\section*{Optical sum rules of the continuum polaron}

\paragraph{Premises.}
An electron of charge $-e$ and isotropic band mass $m$ couples to longitudinal phonons of a single frequency $\omega$ at zero temperature:
\begin{equation}
H=\frac{p^2}{2m}+\sum_{\mathbf k}\hbar\omega\,a_{\mathbf k}^\dagger a_{\mathbf k}
+\sum_{\mathbf k}\left(V_{\mathbf k}a_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}+\text{h.c.}\right),
\end{equation}
\begin{equation}
|V_{\mathbf k}|^2=\frac{e^2\hbar\omega}{2\varepsilon_0\mathcal V k^2}\,\Delta,\qquad
\alpha=\frac{e^2\Delta}{4\pi\varepsilon_0\hbar}\sqrt{\frac{m}{2\hbar\omega}},\qquad
\Delta=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}.
\end{equation}
Here $\mathcal V$ is the crystal volume, and $\varepsilon_\infty$ and $\varepsilon_s$ are the high-frequency and static dielectric constants. The ground state $|0\rangle$ has total momentum zero and is nondegenerate. Its energy is $E(\alpha)$, with $E(0)=0$, and its electronic kinetic energy is $K=\langle p^2\rangle/2m$. For small total momentum $P$ the energy is $E+P^2/2m^*$. The conductivity $\sigma$ is taken per carrier, that is, multiplied by the volume per carrier.

\paragraph{Statement.}
\begin{equation}
\int_{0^+}^{\infty}\mathrm{Re}\,\sigma\,d\Omega=\frac{\pi e^2}{2m}\left(1-\frac{m}{m^*}\right),\qquad
\int_{0^+}^{\infty}\Omega\,\mathrm{Re}\,\sigma\,d\Omega=\frac{2\pi e^2K}{3m\hbar},
\end{equation}
\begin{equation}
E(\alpha)=-\frac{3m\hbar}{\pi e^2}\int_0^\alpha\frac{d\alpha'}{\alpha'}\int_{0^+}^{\infty}\Omega\,\mathrm{Re}\,\sigma(\Omega,\alpha')\,d\Omega .
\end{equation}

\paragraph{Wrong attempt.}
The f-sum rule gives each carrier the total weight $\pi e^2/2m$ on $\Omega\ge0$. Absorption takes place at $\Omega>0$, so
\begin{equation}
\int_{0^+}^{\infty}\mathrm{Re}\,\sigma\,d\Omega=\frac{\pi e^2}{2m}\qquad\text{(wrong)}.
\end{equation}
The infrared weight of $N$ independent carriers, divided by $\pi e^2/2m$, would then be $N_{\rm ir}=N$ (wrong).

\paragraph{Symptom.}
At $\alpha=0$ the ground state has $\mathbf p|0\rangle=0$. The current then excites nothing, and the weight at $\Omega>0$ vanishes, yet the wrong formula still gives $\pi e^2/2m$.

\paragraph{Faulty line.}
The equation marked wrong omits the term $(\pi e^2/m^*)\,\delta(\Omega)$ of $\mathrm{Re}\,\sigma$. Half of it, $\pi e^2/2m^*$, belongs to $\Omega\ge0$.

\paragraph{Proof.}
With $v_x=p_x/m$, the Kubo formula for $\Omega>0$ reads
\begin{equation}
\mathrm{Re}\,\sigma=\frac{\pi e^2}{\Omega}\sum_{n\ne0}|\langle n|v_x|0\rangle|^2\,\delta(E_n-E-\hbar\Omega).
\end{equation}
In the frame moving with the electron, $\mathbf p=\mathbf P-\sum_{\mathbf k}\hbar\mathbf k\,a_{\mathbf k}^\dagger a_{\mathbf k}$. A total momentum $P$ along $x$ therefore adds $Pv_x+P^2/2m$ to the Hamiltonian at $P=0$. Isotropy gives $\langle v_x\rangle=0$, and second-order perturbation theory yields
\begin{equation}
\frac1{m^*}=\frac1m-2\sum_{n\ne0}\frac{|\langle n|v_x|0\rangle|^2}{E_n-E}.
\end{equation}
Integrating the Kubo formula gives $\pi e^2$ times this sum, which is the first rule. The remainder of the f-sum, $\pi e^2/2m^*$, is the weight at zero frequency.

For the first moment, completeness gives
\begin{equation}
\int_{0^+}^{\infty}\Omega\,\mathrm{Re}\,\sigma\,d\Omega=\frac{\pi e^2}{\hbar}\langle v_x^2\rangle,\qquad
\langle v_x^2\rangle=\frac{2K}{3m}.
\end{equation}

In units of $\hbar\omega$ and $\sqrt{\hbar/m\omega}$ the Hamiltonian contains $\alpha$ alone, so $E=\hbar\omega f(\alpha)$. At fixed $\omega$ and $V_{\mathbf k}$, $\alpha\propto\sqrt m$, and the Hellmann--Feynman theorem gives
\begin{equation}
-K=m\frac{\partial E}{\partial m}=\frac{\alpha}{2}\frac{dE}{d\alpha}.
\end{equation}
Inserting $K$ into the first moment and integrating from $E(0)=0$ at fixed $m$ and $\omega$ proves the energy formula.

\paragraph{Size of the error.}
Lightly doped SrTiO$_3$ is modelled by independent polarons with an assumed 0.001 carriers per cubic cell and an assumed mass ratio $m^*/m$ of 2.5. The cell edge is 3.905 \AA{} (room temperature, compiled by Zhang 2017). A bulk volume of 1000 nm$^3$ then holds on average 16.8 carriers, which is the wrong $N_{\rm ir}$. The correct value is $N_{\rm ir}=N(1-m/m^*)$, or 10.1. The slip overstates the infrared weight of this model by 66.7\,\%.

The infrared weight $N_{\rm ir}$ is plotted against the mass ratio $m^*/m$, with the volume held at 1000 nm$^3$, the cell edge at 3.905 \AA{} and the doping at 0.001 carriers per cell. The correct weight vanishes at $m^*=m$ and rises towards the wrong value, which is the same for every mass ratio. The gap between the curves is the omitted weight at zero frequency, so the slip is worst for light polarons.

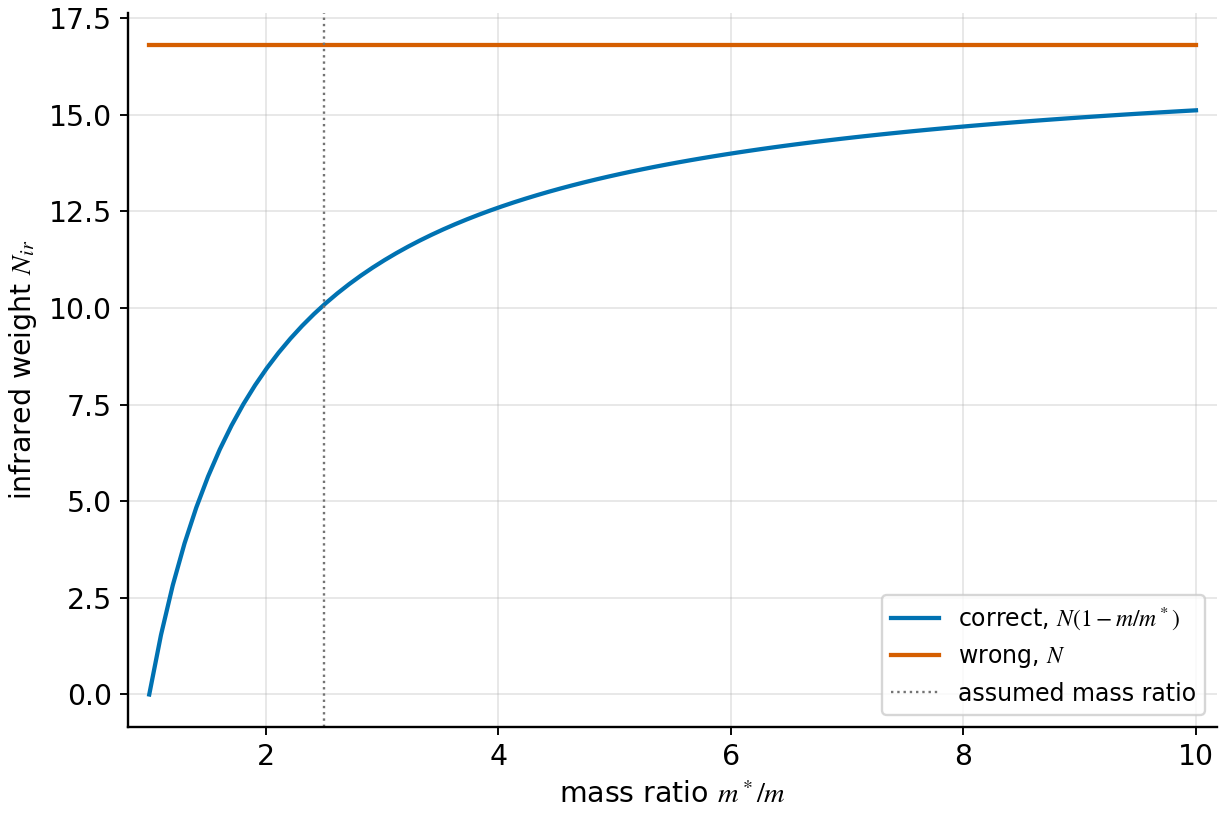

